PREMISES AND RESULT

On the coordinates. The atoms are point masses m_i on one Born–Oppenheimer surface V. The labels b and ξ denote principal axes of the equilibrium geometry, with moments I_b and I_ξ. Until linear molecules are taken up, the three moments are distinct and symmetry imposes no degeneracy. The position of atom i from the centre of mass, multiplied by √m_i, is

x_i = x_i° + Σ_r l_ir Q_r.

The normal-mode vectors l_r are orthonormal, and orthogonal to the rigid translations and rotations (Eckart conditions). Mode r has wavenumber ω_r and angular frequency w_r = 2πcω_r. With Q_r = ρ_r q_r and ρ_r = (ħ/w_r)^(1/2),

V/hc = ½ Σ_r ω_r q_r² + (1/6) Σ_rst φ_rst q_r q_s q_t,

where the sums are unrestricted and φ is symmetric in its indices.

On the rotational symbols. B = B_e = h/(8π²cI_b) is the equilibrium constant. The derivative of the inertia tensor at equilibrium is a_r^(bξ) = ∂I_bξ/∂Q_r, and the Coriolis constant is ζ_rs = Σ_i (l_ir × l_is)_b. The label b is suppressed on B, ζ and α. Angular momentum J is in units of ħ.

On what α means. B_v is the coefficient of J_b² in the energy, divided by hc, of vibrational state v. With n_r = v_r + ½,

B_v = B_e − Σ_r α_r n_r.  (1)

The small parameter is κ = (B/ω)^(1/2). All ω count as one order, φ counts as κω, and a_r ρ_r/I_b is of order κ. Both routes keep B_v through order κ²B and give

α_r = −(2B²/ω_r) [ Σ_ξ 3(a_r^(bξ))²/(4I_ξ) + Σ_(s≠r) ζ_rs² (3ω_r² + ω_s²)/(ω_r² − ω_s²) + π(c/h)^(1/2) Σ_s φ_rrs a_s^(bb) ω_r/ω_s^(3/2) ].  (2)

The three terms are called inertial, Coriolis and cubic. In Σ_r α_r each Coriolis pair contributes

C_rs = +2B²ζ_rs² (ω_r − ω_s)²/[ω_r ω_s (ω_r + ω_s)],  (3)

so that B_e − B_0 = ½ Σ_r α_r becomes

B_e − B_0 = −B² Σ_r Σ_ξ 3(a_r^(bξ))²/(4I_ξ ω_r) + ½ Σ_(r<s) C_rs − πB²(c/h)^(1/2) Σ_rs φ_rrs a_s^(bb)/ω_s^(3/2).  (4)

The semi-experimental B_e is defined as a measured B_0 plus the right side of (4) computed from a force field.

FIRST ROUTE: QUANTUM PERTURBATION THEORY

At the starting point. Watson's Hamiltonian for a nonlinear molecule is

H = ½ Σ_bξ (ħJ_b − Π_b) μ_bξ (ħJ_ξ − Π_ξ) + ½ Σ_r P_r² + V − (ħ²/8) tr μ.

Here P_r is conjugate to Q_r, and Π_b = Σ_rs ζ_rs Q_r P_s is the vibrational angular momentum. The matrix μ equals M⁻¹I°M⁻¹, with I° the equilibrium inertia tensor and M = I° + ½ Σ_r a_r Q_r. The terms ΠμΠ and tr μ contain no J and are of order κ²ω, so they affect B_v beyond order κ²B. There remain the dependence of μ_bb on Q and the term linear in J_b.

At the factor 3/4. Put X = I°^(−1/2) (Σ_r a_r Q_r) I°^(−1/2). Then μ = I°^(−1/2) (1 + X/2)⁻² I°^(−1/2), and (1 + X/2)⁻² = 1 − X + (3/4)X² − …. The coefficient of J_b² in H/hc is therefore

B [ 1 − Σ_s a_s^(bb) Q_s/I_b + (3/4) Σ_ξ (Σ_r a_r^(bξ) Q_r)²/(I_b I_ξ) ].  (5)

In a harmonic state ⟨Q_r²⟩ = ρ_r² n_r, and ⟨Q_r Q_s⟩ = 0 for r ≠ s. Since ρ_r²/I_b = 2B/ω_r, the quadratic part of (5) adds to B_v

Σ_r n_r (2B²/ω_r) Σ_ξ 3(a_r^(bξ))²/(4I_ξ).

By (1), this is the inertial term of (2).

At the cubic term. The linear part of (5) needs ⟨q_s⟩ to first order in φ. The mean force vanishes in a stationary vibrational state, so

ω_s ⟨q_s⟩ + ½ Σ_rt φ_rts ⟨q_r q_t⟩ = 0.

Harmonic averages suffice in the second term, giving ⟨q_s⟩ = −Σ_r φ_rrs n_r/(2ω_s). The case r = s is included with no separate factor. With ρ_s/I_b = 4πB(c/h)^(1/2) ω_s^(−1/2), the addition to B_v is

2πB²(c/h)^(1/2) Σ_r n_r Σ_s φ_rrs a_s^(bb)/ω_s^(3/2),

which is the cubic term of (2). Reversing Q_s reverses both φ_rrs and a_s^(bb), so the sign chosen for a mode drops out.

At the Coriolis term. The leading part of H/hc linear in J_b is −2BJ_b Π_b/ħ. With p_r = ρ_r P_r/ħ, the pair r, s contributes to Π_b/ħ

ζ_rs [ (ω_s/ω_r)^(1/2) q_r p_s − (ω_r/ω_s)^(1/2) q_s p_r ].

This has no diagonal element. From ⟨v+1|q|v⟩ = [(v+1)/2]^(1/2) and ⟨v+1|p|v⟩ = i[(v+1)/2]^(1/2), it reaches four states. Each line gives the state, the squared element in units of ζ_rs²/(4ω_r ω_s), and the initial minus the final term value:

(v_r − 1, v_s + 1):  (ω_r + ω_s)² v_r (v_s + 1);  ω_r − ω_s
(v_r + 1, v_s − 1):  (ω_r + ω_s)² (v_r + 1) v_s;  ω_s − ω_r
(v_r − 1, v_s − 1):  (ω_r − ω_s)² v_r v_s;  ω_r + ω_s
(v_r + 1, v_s + 1):  (ω_r − ω_s)² (v_r + 1)(v_s + 1);  −(ω_r + ω_s)

Different pairs reach different states, so their second-order shifts add. Rotational energies in the denominators belong to a higher order in κ. On multiplying by 4B² and summing the four lines, the products v_r v_s cancel:

ΔB_v = [B²ζ_rs²/(ω_r ω_s)] [ (n_r − n_s)(ω_r + ω_s)²/(ω_r − ω_s) − (n_r + n_s)(ω_r − ω_s)²/(ω_r + ω_s) ].  (6)

Because (ω_r + ω_s)³ − (ω_r − ω_s)³ = 2ω_s(3ω_r² + ω_s²), the coefficient of n_r is

(2B²/ω_r) ζ_rs² (3ω_r² + ω_s²)/(ω_r² − ω_s²).

This completes (2).

At the missing resonance. The denominator ω_r − ω_s comes from the first two lines, which move a quantum from one mode to the other. The ground state has no quantum to move, and both elements vanish. The fourth line remains and gives ΔB_0 = −C_rs/2, which proves (3) and (4) even when ω_r = ω_s. Adding the two Coriolis terms of (2) gives the same value, since

ω_s(3ω_r² + ω_s²) − ω_r(3ω_s² + ω_r²) = −(ω_r − ω_s)³,

and one power of the difference cancels the pole. As C_rs ≥ 0, no Coriolis pair raises B_0.

As the gap closes, the Coriolis parts of α_r and α_s diverge with opposite signs, while C_rs = α_r + α_s falls to zero as the square of the gap. The figure shows them for one pair with ω_r > ω_s, against the relative gap at fixed B, ζ_rs and ω_s. The part of α_r is negative and is drawn as −α_r, so C_rs is the difference between the curves for α_s and −α_r.

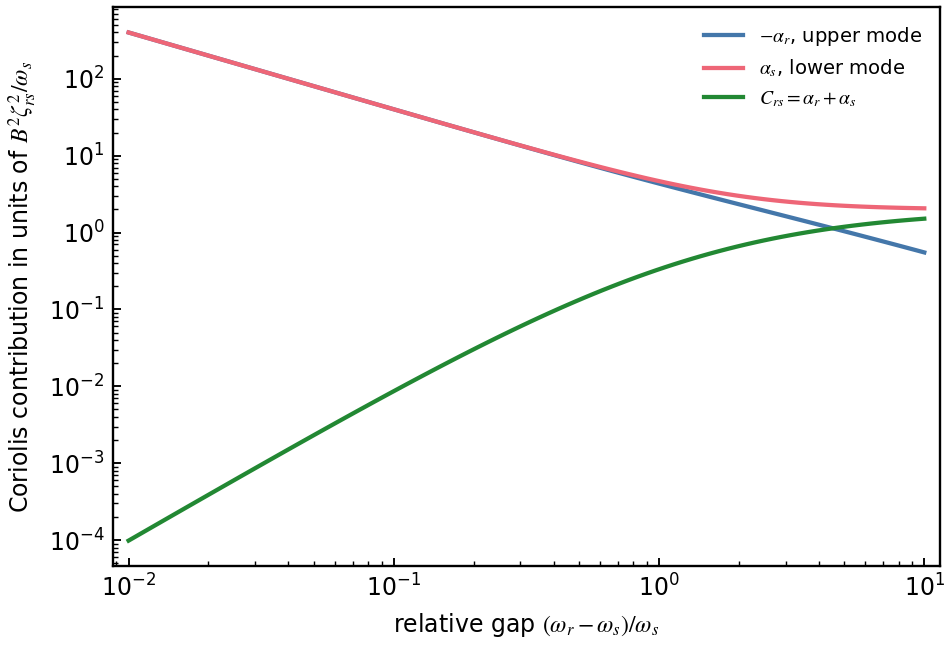

SECOND ROUTE: CLASSICAL FREQUENCIES OF A SPINNING MOLECULE

At the change of viewpoint. In action–angle variables an angular frequency σ_r is the derivative of the energy with respect to its action at fixed angular momentum. Identify that action with ħn_r. For steady rotation about b, equation (1) then says

σ_r/(2πc) = ω_r − α_r J².

Thus α_r follows from the shift of a small-vibration frequency with rotation. To leading order the angular velocity is Ω = ħJ/I_b = 4πcBJ.

At the equation of motion. Collect all x_i in one Cartesian vector x. Define the antisymmetric matrix G by (Gx)_i = e_b × x_i, with e_b the unit vector along b, so that I_bb = |Gx|². In a frame turning uniformly about b, Newton's law reads

d²x/dt² = −∇V − 2ΩG dx/dt + Ω²GᵀGx.

The last term is the gradient of ½Ω²I_bb. Balancing it against −∇V stretches the molecule by

Q_s° = Ω² a_s^(bb)/(2w_s²).

At this order there is no net force or torque, because the origin is the centre of mass and b is a principal axis. The stretching can tilt the principal axes by an angle of order Ω². The rigid turn that restores b leaves the eigenvalues of the Hessian of V unchanged and alters the other terms beyond order Ω².

Let K be the Hessian at the stretched geometry. Its diagonal element for mode r is w_r² + Σ_s f_rrs Q_s°, where f_rrs = hcφ_rrs/(ρ_r²ρ_s) is the third derivative of V in the Q. A small oscillation u exp(−iσt) obeys

(K − Ω²GᵀG − 2iΩσG − σ²) u = 0.  (7)

At the choice of basis. The vibrations, translations and rotations together form a complete orthonormal set l_k, with w_k = 0 for the rigid motions. Put g_kr = l_k·Gl_r. For a vibration s, the triple product gives g_sr = ζ_rs. For a translation g_kr = 0, since Σ_i √m_i l_ir = 0.

The rotation about ξ has components (e_ξ × x_i°)/√I_ξ. Differentiating I_bξ = Σ_i (e_b × x_i)·(e_ξ × x_i) gives

a_r^(bξ) = Σ_i (e_b × l_ir)·(e_ξ × x_i°) + Σ_i (e_b × x_i°)·(e_ξ × l_ir).

The two sums differ by a component of Σ_i x_i° × l_ir, which the Eckart conditions make zero. Hence g_ξr = a_r^(bξ)/(2√I_ξ).

At the origin of 3ω_r² + ω_s². Take u = l_r + Σ_(k≠r) u_k l_k. To first order in Ω, row k of (7) gives u_k = 2iΩw_r g_kr/(w_k² − w_r²). Completeness gives l_r·GᵀGl_r = Σ_k g_kr². Row r then yields, through order Ω²,

σ_r² − w_r² = Σ_s f_rrs Q_s° + Ω² Σ_(k≠r) g_kr² [ 4w_r²/(w_r² − w_k²) − 1 ].  (8)

The first part of the bracket comes from the Coriolis force and the −1 from the centrifugal force. Together they make (3ω_r² + ω_k²)/(ω_r² − ω_k²).

For a vibration k = s this is the Coriolis term of (2). For a rotation k = ξ the bracket equals 3, and 3g_ξr² = 3(a_r^(bξ))²/(4I_ξ). The inertial term is therefore the same coupling, taken with partners of zero frequency.

At the factor π(c/h)^(1/2). Inserting ρ_r² = h/(4π²cω_r) in f_rrs gives

f_rrs/(2w_s²) = π(c/h)^(1/2) φ_rrs ω_r/ω_s^(3/2).

The right side of (8) is thus Ω² times the whole bracket of (2). Dividing by 2w_r gives the shift of σ_r, and dividing by 2πc converts it to a wavenumber. Since Ω²/(4πcw_r) = 2B²J²/ω_r, comparison with ω_r − α_r J² gives (2), including its sign.

At resonance. When w_r approaches w_s, keep both modes in the determinant of (7). Put ε = Ωζ_rs. The pair's share of the centrifugal term is −ε² in each diagonal element, so

(w_r² − ε² − σ²)(w_s² − ε² − σ²) − 4ε²σ² = 0.  (9)

The other diagonal terms of order Ω² add linearly to the sum of the roots. Off-diagonal terms of that order are real and enter the determinant at order Ω⁴.

The zero-point energy of the pair is ½ħ(σ₊ + σ₋). The sum and product of the roots in σ² give this without solving (9):

(σ₊ + σ₋)² = w_r² + w_s² + 2ε² + 2[(w_r² − ε²)(w_s² − ε²)]^(1/2).

Expansion requires |ε| to be small against w_r and w_s, with no condition on their difference:

σ₊ + σ₋ = w_r + w_s − ε²(w_r − w_s)²/[2w_r w_s (w_r + w_s)] + ….

In wavenumbers the shift is −C_rs J², which proves (3) and (4) again. At w_r = w_s = w the roots of (9) are w ± ε. Each moves linearly with J, so neither has an α, while their sum stays fixed.

LINEAR MOLECULES AND A MODEL OF ACETYLENE

At the weight d_r. Let z be the molecular axis. The first route now uses Watson's linear-molecule Hamiltonian, in which b and ξ run over x and y and tr μ is absent. The second has two rotation vectors in place of three. In both, a_r^(xy) = 0, and a_r^(xx) = a_r^(yy) vanishes unless r is a totally symmetric stretch.

A bend t has components along x and y. Rotation about y couples the x component to the stretches and leaves the y component uncoupled; rotation about x exchanges these roles. Define B_v as the coefficient of J_x² + J_y², the mean over the two axes. Then α_t is (2) with its Coriolis sum halved, while the α of a stretch counts each bend once. With d_r = 1 for a stretch and 2 for a bend,

B_v = B_e − Σ_r α_r (v_r + d_r/2),  B_e = B_0 + ½ Σ_r d_r α_r.

The weight 2 restores the halved term. In (4) each stretch–bend pair therefore appears once, and each bend appears twice in the cubic sum.

On the model. Take a linear, centrosymmetric chain H–C–C–H with masses m_H = 1.008 amu and m_C = 12 amu, and the potential

V = Σ_bonds ½kδ²(1 − βδ) + ½(k_g − γδ_CC)θ_g² + ½(k_u − γδ_CC)θ_u².

Here δ is the change of a bond length. The departures θ₁ and θ₂ of the two angles from straight, in radians, have equal signs for a cis shape; θ_g = (θ₁ − θ₂)/√2 and θ_u = (θ₁ + θ₂)/√2.

All of these parameters are assumed: lengths r_CH = 1.06 Å and r_CC = 1.20 Å, k_CH = 40 eV/Å², k_CC = 100 eV/Å², β = 2 Å⁻¹, k_g = 1.0 eV, k_u = 2.2 eV and γ = 5 eV/Å. The results below belong to the model.

The φ are derivatives along the rectilinear Q. A sideways displacement lengthens the bonds, so the stretching constants k also contribute to the φ_tts of a bend t. Inversion symmetry leaves three Coriolis pairs, with ζ₁₄² = 0.941, ζ₂₄² = 0.0585 and ζ₃₅² = 1.

On the numbers. Each line gives the mode, ω_r in cm⁻¹, the inertial, Coriolis and cubic parts of cα_r in MHz, and their total.

1 (Σg⁺):  3497;  -4.2,  -71.3,  292.8;  217.2
2 (Σg⁺):  2000;  -119.4,  -8.5,  319.7;  191.8
3 (Σu⁺):  3420;  0,  -79.3,  266.9;  187.7
4 (Πg):  628;  0,  77.5,  -154.4;  -76.9
5 (Πu):  757;  0,  67.4,  -123.7;  -56.3

The roots of (7) for the slowly spinning model reproduce all five totals. The Coriolis entry of mode 3 plus twice that of mode 5 is cC₃₅ = 55.5 MHz, as (3) requires.

The three terms of (4), multiplied by c, are -61.8, 65.3 and 161.6 MHz. They give B_e − B_0 = 0.00551 cm⁻¹, with B_e = 1.1876 cm⁻¹. Using B_0 in place of B_e would overestimate the moment 2m_H(r_CH + r_CC/2)² + ½m_C r_CC² by 0.47 %.

WHAT EACH ROUTE ASSUMES

Both routes assume point masses on one surface, small displacements about one equilibrium, and the ordering in κ. Neither contains an electronic contribution to the rotational constant beyond the chosen masses.

The first route takes Watson's Hamiltonian as given and treats it by perturbation theory. For an individual α_r, the coupling elements must be small against the gaps they bridge. For low v this requires

B|ζ_rs|J(ω_r + ω_s)/(ω_r ω_s)^(1/2) ≪ |ω_r − ω_s|.

The cubic elements must likewise be small against gaps such as |2ω_r − ω_s|, although these gaps do not appear in (2). For the ground state every gap is a sum of wavenumbers, so (4) needs neither condition on differences. This route derives the ½ in n_r, and shows that B_v has no further constant term at order κ²B.

The second route uses Newton's law, completeness of the Cartesian basis and linearisation about steady rotation. It requires Ω ≪ w_r, and small u_k for an individual α_r; equation (9) removes the latter condition for the sum over a resonant pair. It needs no rovibrational operator, but it takes as a premise that the action is ħ(v_r + ½) and that B_v equals B_e at zero action. The first route proves that premise to the order kept.